Trap-limited diffusion of copper in boron-doped silicon: count the acceptors that are still free

A mobile metal donor that pairs with fixed acceptors spreads more slowly than its free diffusivity suggests when acceptors far outnumber the metal. The effective diffusivity is then D_eff = D_i/(1 + K N_A). The derivation below shows where this formula comes from and what replaces it when the two densities are comparable.

The model and its conventions

The model represents copper in boron-doped silicon near room temperature. Copper is either a free, mobile, singly positive ion or a member of a neutral, immobile pair with one boron acceptor. Each unpaired acceptor is fixed and singly negative. All densities are per volume:

m = free copper
p = copper–boron pairs
C = m + p = total copper
N_A = total boron, uniform in space
a = N_A − p = unpaired boron
h = holes

Pairing is fast enough for local equilibrium, with a constant association constant K, in units of volume:

p = K m a   (1)

The layer stays p-type, with C < N_A, and electrons are left out of the charge balance. Neutrality then reads h + m = a. Since a = N_A − p, this gives

h = N_A − C   (2)

Variation is along x. The free ions obey the Einstein relation, so their flux in a field E is

J = −D_i dm/dx + D_i m qE/(k_B T)

Here D_i is the diffusivity of free copper, q the elementary charge, k_B the Boltzmann constant and T the uniform temperature. Hole drift and hole diffusion are taken to cancel, which gives qE/(k_B T) = (1/h) dh/dx. With (2), the copper flux becomes

J = −D_i [dm/dx + m/(N_A − C) · dC/dx]   (3)

The field points down the copper gradient and adds to diffusion. Defining D_eff by J = −D_eff dC/dx, and noting that m depends on x through C, we obtain

D_eff = D_i [dm/dC + m/(N_A − C)]   (4)

What remains is to find m as a function of C.

The numerical case has a boron density of 10¹⁶ cm⁻³ and a mean total copper density of 6 × 10¹⁵ cm⁻³. The assumed model parameters are K = 1.5 × 10⁻¹⁵ cm³ and D_i = 3 × 10⁻⁷ cm²/s. Hence K N_A = 15 and C/N_A = 0.6. The numerical results belong to this model.

A wrong attempt

This attempt is wrong. Its results carry the subscript w.

Step W1. Copper pairs with boron, and the boron density is N_A. Therefore p_w = K N_A m_w.

Step W2. The total is C = m_w + p_w = (1 + K N_A) m_w, so m_w = C/(1 + K N_A).

Step W3. The slope is dm_w/dC = 1/(1 + K N_A). Insertion into (4) gives

D_w = D_i/(1 + K N_A) · [1 + C/(N_A − C)]
    = D_i/(1 + K N_A) · N_A/(N_A − C)

Step W4. In the numerical case, D_w = 4.69 × 10⁻⁸ cm²/s.

The symptom

Put the densities from the attempt back into the equilibrium condition. Step W2 gives m_w = 3.75 × 10¹⁴ cm⁻³, and step W1 then gives p_w = 5.62 × 10¹⁵ cm⁻³. The boron left unpaired is N_A − p_w = 4.38 × 10¹⁵ cm⁻³. The association constant recovered from these densities is

p_w/[m_w (N_A − p_w)] = 3.43 × 10⁻¹⁵ cm³

The calculation started from K = 1.5 × 10⁻¹⁵ cm³. The recovered value is too large by a factor of 2.29, so the densities do not satisfy the equilibrium they were meant to describe.

The algebra shows the same contradiction. At m_w = 1/K, step W1 gives p_w = N_A, which leaves no unpaired boron. With a = 0, equation (1) requires p = 0. At still larger m_w, step W1 gives more pairs than there are boron atoms.

The faulty line

The fault is in step W1. The partner density in the law of mass action is the density of acceptors still available for pairing, a = N_A − p. The attempt used the total N_A, so each boron atom already in a pair was counted again as a possible partner. Steps W2 to W4 follow correctly from that false line.

The mended derivation

Step 1. Use the unpaired acceptors in (1):

p = K m (N_A − p)

Solving for the pairs and for the unpaired acceptors gives

p = K N_A m/(1 + K m)
a = N_A/(1 + K m)

The pair density now stays below N_A for every finite m.

Step 2. Relate free copper to total copper. Since p = C − m, the unpaired density is a = N_A − C + m. Equation (1) becomes

C − m = K m (N_A − C + m)

or

K m² + [1 + K(N_A − C)] m − C = 0

With b = 1 + K(N_A − C), the positive root is

m = (1/2) [−b + √(b² + 4KC)]/K   (5)

The product of the two roots is −C/K, which is negative, so there is one positive root.

Step 3. Differentiate the quadratic with respect to C:

[2(K m) + 1 + K(N_A − C)] dm/dC = 1 + K m

Because N_A − C = a − m, the bracket equals 1 + K(a + m). Hence

dm/dC = (1 + K m)/[1 + K(a + m)]   (6)

Replacing N_A by a in the dilute formula would not produce this slope. The expression 1/(1 + K a) is the free fraction m/C. The slope also includes the fall in a as more copper is added.

Step 4. Insert (6) into (4), with N_A − C = a − m:

D_eff/D_i = (1 + K m)/[1 + K(a + m)] + m/(a − m)

Over the common denominator, the numerator is

(1 + K m)(a − m) + m[1 + K(a + m)] = a[1 + 2(K m)]

The result is

D_eff = D_i · a[1 + 2(K m)]/{(a − m)[1 + K(a + m)]}   (7)

with m from (5) and a = N_A − C + m.

Step 5. Recover the dilute formula. Let C ≪ N_A. Since p ≤ C, the unpaired density a tends to N_A. Equation (1) gives m = C/(1 + K a), so K m < C/a, which tends to zero. The ratio m/a is at most C/a and also tends to zero. Equation (7) then becomes

D_eff = D_i/(1 + K N_A)   for C ≪ N_A

This is the trap-limited diffusivity. Its condition compares total copper with boron.

The numbers after the correction

For the numerical case, (5) gives m = 7.40 × 10¹⁴ cm⁻³. The pairs number p = 5.26 × 10¹⁵ cm⁻³ and the unpaired acceptors a = 4.74 × 10¹⁵ cm⁻³. Their quotient p/(m a) is 1.50 × 10⁻¹⁵ cm³, which is the value of K put in.

The two terms in (4) are

dm/dC = 0.229
m/(N_A − C) = 0.185

Their sum, multiplied by D_i, gives D_eff = 1.24 × 10⁻⁷ cm²/s.

The size of the error

The correct diffusivity is 2.65 times the value from the wrong attempt. Equivalently, the attempt is too low by 62.2 percent.

The direction of the error follows from the equations. For 0 < C < N_A, some boron is paired, so a < N_A. Then m = C/(1 + K a) is larger than m_w, which raises the field term in (4). Equation (6) can also be written as

dm/dC = 1/[1 + K a/(1 + K m)]

This is larger than 1/(1 + K N_A), which raises the diffusion term. The slip therefore makes both terms too small.

The ratio D_eff/D_w depends on K N_A and C/N_A alone, because D_i cancels and (5) fixes K m through these two numbers. At K N_A = 15, the comparison is:

C/N_A = 0.01: D_w/D_i = 0.0631, D_eff/D_i = 0.0642, D_eff/D_w = 1.02
C/N_A = 0.1: D_w/D_i = 0.0694, D_eff/D_i = 0.0826, D_eff/D_w = 1.19
C/N_A = 0.3: D_w/D_i = 0.0893, D_eff/D_i = 0.149, D_eff/D_w = 1.66
C/N_A = 0.6: D_w/D_i = 0.156, D_eff/D_i = 0.414, D_eff/D_w = 2.65

In the first line, D_eff exceeds D_w by 1.8 percent. The ratio grows from each line to the next.

Both diffusivities start from the dilute value 1/(1 + K N_A) and rise with the copper content, but the correct one pulls steadily away from the wrong one. The plot shows D_eff/D_i and D_w/D_i against C/N_A at fixed K N_A = 15, with a logarithmic vertical axis, so the vertical gap between the curves measures the ratio D_eff/D_w.

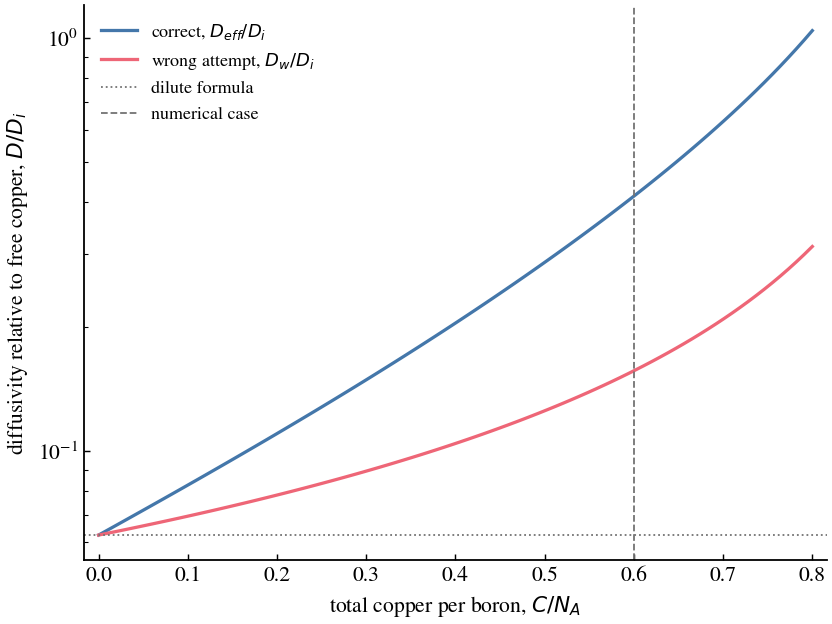

What the error does to a time estimate

Consider a model wafer of thickness L = 0.7 mm whose faces pass no copper. Let the copper density vary weakly about its mean C₀:

C(x, t) = C₀ + δ(t) cos(πx/L)

Copper conservation gives ∂C/∂t = −∂J/∂x. To first order in δ, D_eff is evaluated at C₀, so

dδ/dt = −(π² D_eff/L²) δ

The variation decays as exp(−t/τ), with

τ = L²/(π² D_eff)

With C₀ equal to the mean copper density above, the correct diffusivity gives τ = 4000 s. The wrong one gives 1.06 × 10⁴ s. Since τ is inversely proportional to the diffusivity, the slip lengthens the predicted time by the same factor of 2.65.